APPENDIX. DEPOSITION OF A MOLECULAR VAPOUR THROUGH A STAGNANT LAYER

Conventions and premises. The wafer surface lies at z = 0 and the gas fills z > 0. Fluxes count molecules per area and time, and the net flux J is positive toward the wafer. The vapour is a trace component of a carrier gas at rest, at uniform temperature T. Its molecules have mass m and mean thermal speed v = √(8kT/(πm)). The stagnant layer reaches from z = 0 to z = d, and at z = d the concentration is held at C. The diffusivity D is constant, and Fick's law holds throughout the layer. A molecule that hits the surface stays with probability s, where 0 < s ≤ 1, and otherwise returns to the gas. Molecules that stay do not evaporate again, and s does not depend on the amount already deposited.

PROBLEM 1. Arrival rate in a gas that drifts toward the wall

Let w be the velocity component toward the wafer and f(w) its distribution just above the surface, normalised to the concentration C₀ there. Take the part of f that is even in w to be Maxwellian. Find the one-sided fluxes toward and away from the wafer when the net flux is J.

Solution. Write

f(w) = C₀ g(w) + h(w), with g(w) = √(m/(2πkT)) exp(−mw²/(2kT)) and h(−w) = −h(w).

The odd part h adds nothing to the concentration. The even part sends equal fluxes in both directions, each of size

C₀ ∫₀^∞ w g(w) dw = C₀ √(kT/(2πm)) = C₀v/4.

The net flux therefore comes from h. Since w h(w) is even,

J = ∫ w h(w) dw over all w = 2 ∫₀^∞ w h(w) dw.

Half of J thus appears as a surplus among the arriving molecules, and the other half as a deficit among the departing ones:

J_in = C₀v/4 + J/2,  J_out = C₀v/4 − J/2.  (1)

The difference J_in − J_out is J, as it must be.

PROBLEM 2. The resistance of the surface

Use the sticking probability to relate J to C₀. Explain the result for s = 1.

Solution. The net flux is the part of the arriving flux that stays, J = s J_in. With equation (1),

J = s(C₀v/4 + J/2), so J(1 − s/2) = s v C₀/4.

The concentration needed per unit of flux is the surface resistance

R_s = C₀/J = (4/(s v))(1 − s/2) = (4/s − 2)/v.  (2)

For s = 1 this gives J = C₀v/2, twice the Maxwellian one-sided flux C₀v/4. No molecule returns from such a surface, so the arriving molecules alone make up the concentration C₀. A Maxwellian gas of concentration C₀ has half of its molecules moving toward the wall. Here all of them do, and the arrival rate doubles.

A distribution with these properties exists for each s in the stated range. Choose h(w) = [s/(2 − s)] C₀ g(w) for w > 0 and the opposite sign for w < 0. Then f is nowhere negative, and the ratio of departing to arriving molecules is

[1 − s/(2 − s)]/[1 + s/(2 − s)] = 1 − s,

which is the fraction that the surface sends back.

PROBLEM 3. Two resistances in series

Find the steady flux in terms of C, with C₀ eliminated.

Solution. In the steady state no molecules accumulate in the layer, so D d²c/dz² = 0 and the profile is a straight line:

c(z) = C₀ + (C − C₀)z/d.

The flux toward the wafer is D dc/dz, hence

C − C₀ = J d/D.  (3)

The layer has the resistance R_d = d/D. The same flux J passes through the layer and into the surface. Equation (2) gives C₀ = J R_s, and adding this to equation (3) removes C₀:

C = J(R_d + R_s),

J = C / [d/D + (4/(s v))(1 − s/2)].  (4)

This is the series-resistance law. The concentration drop C − C₀ across the layer and the remaining concentration C₀ at the surface divide C in the ratio R_d : R_s.

PROBLEM 4. Where control changes hands

Find the sticking probability s_c at which the two resistances are equal, and its form when it is small.

Solution. Setting d/D = (4/s_c − 2)/v gives

s_c = 4D/(v d + 2D).  (5)

With the abbreviation s₀ = 4D/(v d), this reads

1/s_c = 1/s₀ + 1/2, or s_c = s₀/(1 + s₀/2).

The simple estimate s₀ exceeds s_c by the fraction s₀/2, so s_c approaches 4D/(v d) when s₀ is small. The crossover lies in the range s ≤ 1 if v d ≥ 2D.

By equation (2), R_s falls as s rises. Below s_c the surface has the larger resistance and sticking controls the flux. Above s_c the layer has the larger resistance and diffusion controls it. At s_c the flux is half of the diffusion limit J_d = DC/d.

PROBLEM 5. What a change of surface or of layer achieves

Express J/J_d through s and s₀. Then find the factor by which J changes (a) when d is doubled and (b) when s is halved. Finally, invert the law to obtain s from a measured flux.

Solution. Let R = R_d + R_s. Multiplying it by v/4 gives Rv/4 = 1/s₀ + 1/s − 1/2. The share of the layer in the total resistance is

φ = R_d/R = J/J_d = 1/[1 + s₀(1/s − 1/2)].  (6)

(a) Doubling d adds another R_d to R, so J is multiplied by R/(R + R_d) = 1/(1 + φ).

(b) Halving s adds 4/(s v) to R. Define

S = 4/(s v R) = 1/[1 + s(1/s₀ − 1/2)].  (7)

Then J is multiplied by 1/(1 + S). The quantity S is also the logarithmic sensitivity d ln J/d ln s, because dR/d ln s = −4/(s v). A small relative error ε in a measured flux therefore becomes an error ε/S in the sticking probability deduced from it.

Solving equation (6) for s gives

1/s = 1/2 + (J_d/J − 1)/s₀.  (8)

As J approaches J_d, the bracket becomes a small difference of nearly equal numbers, and the flux loses its information about s.

PROBLEM 6. Dioctyl phthalate on native oxide

A wafer with a native oxide is exposed at 296 K to dioctyl phthalate vapour, C₂₄H₃₈O₄, of molecular mass 390.56 amu and concentration 1.0 × 10⁹ cm⁻³. Model the gas with an assumed diffusivity of 0.04 cm²/s and an assumed stagnant layer of 5 mm. The oxide enters through s, which is to be varied from 10⁻⁵ to 1.

Find the crossover, the flux over this range, and the time to collect 1.0 × 10¹² molecules per cm² in steady deposition. Which is the better remedy, a surface with half the sticking probability or a layer of twice the thickness? Above which s does the flux reach at least 0.95 of the diffusion limit?

Solution. The mean speed is v = 127 m/s. The layer resistance is d/D = 12.5 s/cm, and the diffusion limit is J_d = 8.00 × 10⁷ cm⁻² s⁻¹. The crossover estimate is

s₀ = 4D/(v d) = 2.53 × 10⁻⁵.

It exceeds the value from equation (5) by the fraction s₀/2 = 1.26 × 10⁻⁵. The crossover falls between the two lowest entries of the table, which follows from equations (4), (6) and (7).

s | J (cm⁻² s⁻¹) | φ = J/J_d | C₀/C = 1 − φ | S
10⁻⁵ | 2.27 × 10⁷ | 0.284 | 0.716 | 0.716
10⁻⁴ | 6.39 × 10⁷ | 0.798 | 0.202 | 0.202
10⁻³ | 7.80 × 10⁷ | 0.975 | 0.0246 | 0.0246
10⁻² | 7.98 × 10⁷ | 0.997 | 0.00251 | 0.00252
0.1 | 8.00 × 10⁷ | 1.00 | 2.40 × 10⁻⁴ | 2.53 × 10⁻⁴
1 | 8.00 × 10⁷ | 1.00 | 1.26 × 10⁻⁵ | 2.53 × 10⁻⁵

From the first row to the last, s grows by five powers of ten while the flux grows by a factor of 3.53. The layer absorbs the difference: as s rises, the concentration at the surface falls and offsets the greater readiness to stick.

At constant J the collection time is the areal density divided by J. It is 4.41 × 10⁴ seconds for s = 10⁻⁵ and 1.25 × 10⁴ seconds for s = 1.

The better remedy depends on the side of the crossover. At s = 10⁻⁵, halving s multiplies the flux by 1/(1 + S) = 0.583, and doubling d multiplies it by 1/(1 + φ) = 0.779. The less sticky surface wins. At s = 10⁻³ the two factors are 0.976 and 0.506, and the thicker layer wins.

At the smallest sticking probabilities the flux is nearly the same for all three layer thicknesses in the figure. The curves give J from equation (4) against s for d = 2.5, 5 and 10 mm, with T = 296 K, C = 1.0 × 10⁹ cm⁻³ and D = 0.04 cm²/s held fixed. Well above the crossover, marked for d = 5 mm, each curve levels off at its own diffusion limit, which is lower for a thicker layer.

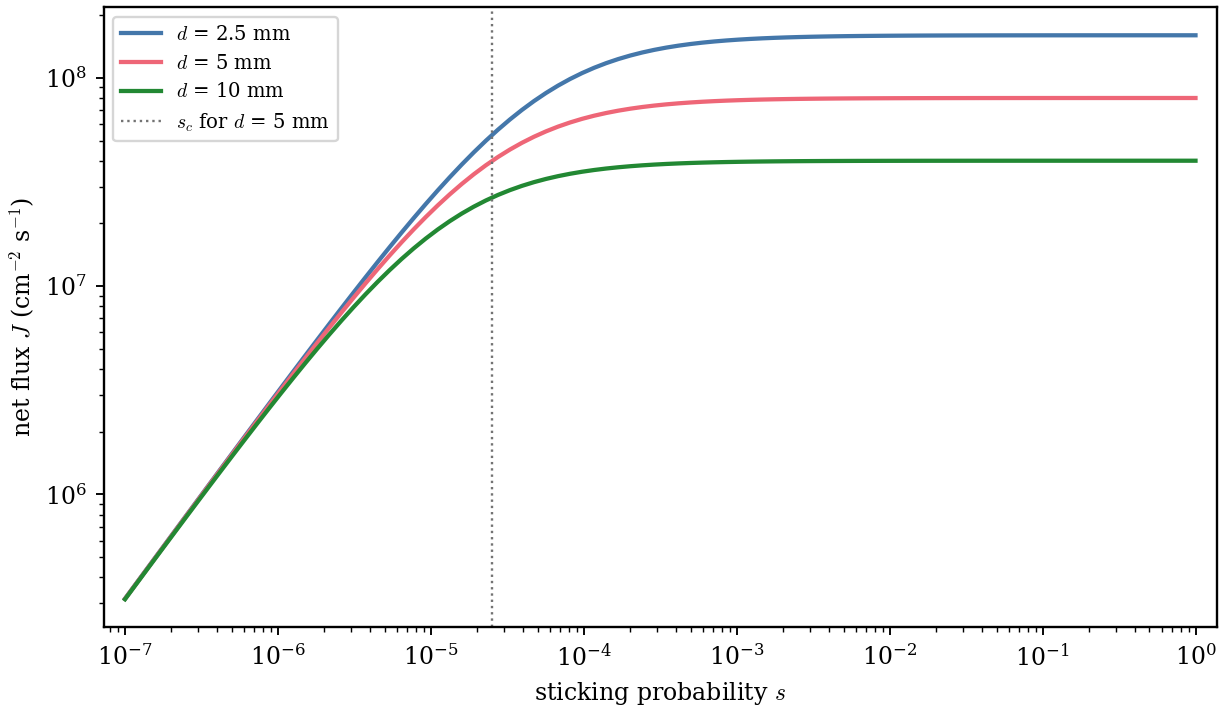

Equation (8) with J/J_d = 0.95 gives s = 4.80 × 10⁻⁴. Since J rises with s, each sticking probability from this value up to 1 yields a flux between 0.95 J_d and J_d. A flux measurement that cannot resolve this interval supplies a lower bound on s there, and no upper bound below 1.

These numbers belong to the model with the assumed D and d. Since s₀ is proportional to D/d, a layer of half the thickness doubles both the crossover estimate and the diffusion limit.